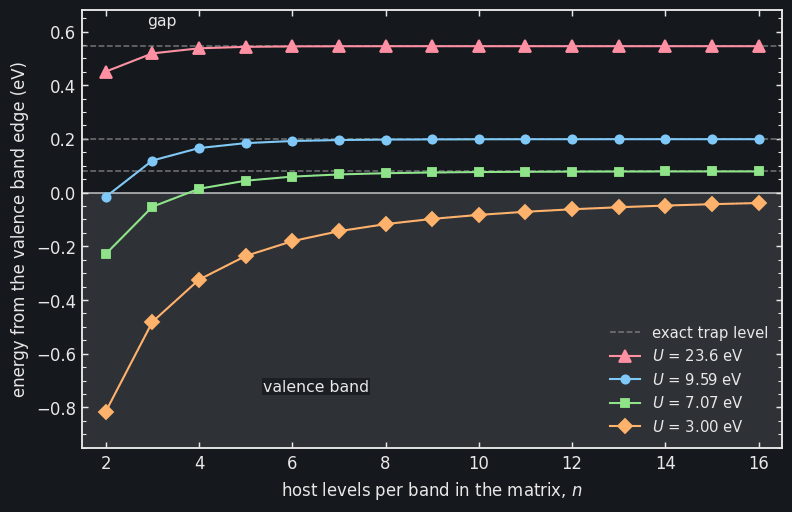

The curves come from a model semiconductor with two semi-elliptic bands and a repulsive potential $U$ on one site. Each band is replaced by $n$ discrete host levels, and the matrix is diagonalised. The plotted level is the one that should become the trap, if there is one.

Read each marker's distance below its limit: the dashed line for the upper three curves, and the band edge for orange. The eye manages about ±0.01 eV.

| $n$ | pink (eV) | blue (eV) | green (eV) | orange (eV) |
|---:|---:|---:|---:|---:|
| 2 | 0.10 | 0.21 | 0.31 | 0.82 |
| 4 | 0.01 | 0.03 | 0.06 | 0.32 |
| 8 | < 0.01 | < 0.01 | 0.01 | 0.12 |
| 16 | < 0.01 | < 0.01 | < 0.01 | 0.04 |

All four curves rise and flatten, but the table separates two kinds of convergence. Doubling $n$ divides the orange distance by about 2.6, then 2.7, then 3. These factors are heading for 4, the mark of a $1/n^2$ law. Here $U$ is below the 4.7 eV needed to split a state off the valence band, so the exact problem has no trap. Orange follows the highest discrete valence level, pushed up by $U$, as it closes in on the band edge.

The other three converge exponentially. A semi-elliptic band sampled this way is equivalent to a chain of $n$ sites with the impurity at one end. A true trap state decays along that chain, so cutting the chain off costs only what is left of the tail. At large $n$, each added level multiplies the error by $e^{-2\kappa}$, with

$$\cosh\kappa = 1 + \frac{E_t}{W},$$

where $E_t$ is the exact trap energy above the valence band edge and $W = 3.0$ eV is half the valence band width. With $E_t$ read from the dashed lines, the factor is about 0.30 for pink and 0.63 for green. Shallow traps have long tails and need larger matrices; close to the edge, $\kappa \approx \sqrt{2E_t/W}$, so the required $n$ grows as $1/\sqrt{E_t}$.

This matters when the matrix is used to decide whether a trap exists. Find the last green marker still inside the shaded band, then move right at the same height until you meet orange, near $n = 13$. The two calculations return almost the same energy, yet one level will enter the gap as $n$ grows and the other never will. The sign of a single result cannot tell them apart. Green settles the question at $n = 4$, by crossing the edge. Orange is still in the band at $n = 16$, which alone rules out only the deeper traps: a shallow enough one would still be on its way up. It is the 4.7 eV threshold that excludes a trap there.

So $n$ sets more than the number of correct digits: if it is too small for the trap's tail, the method puts a real gap state in the band.

Run time: the calculation behind this needed 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared, so the time is rough.
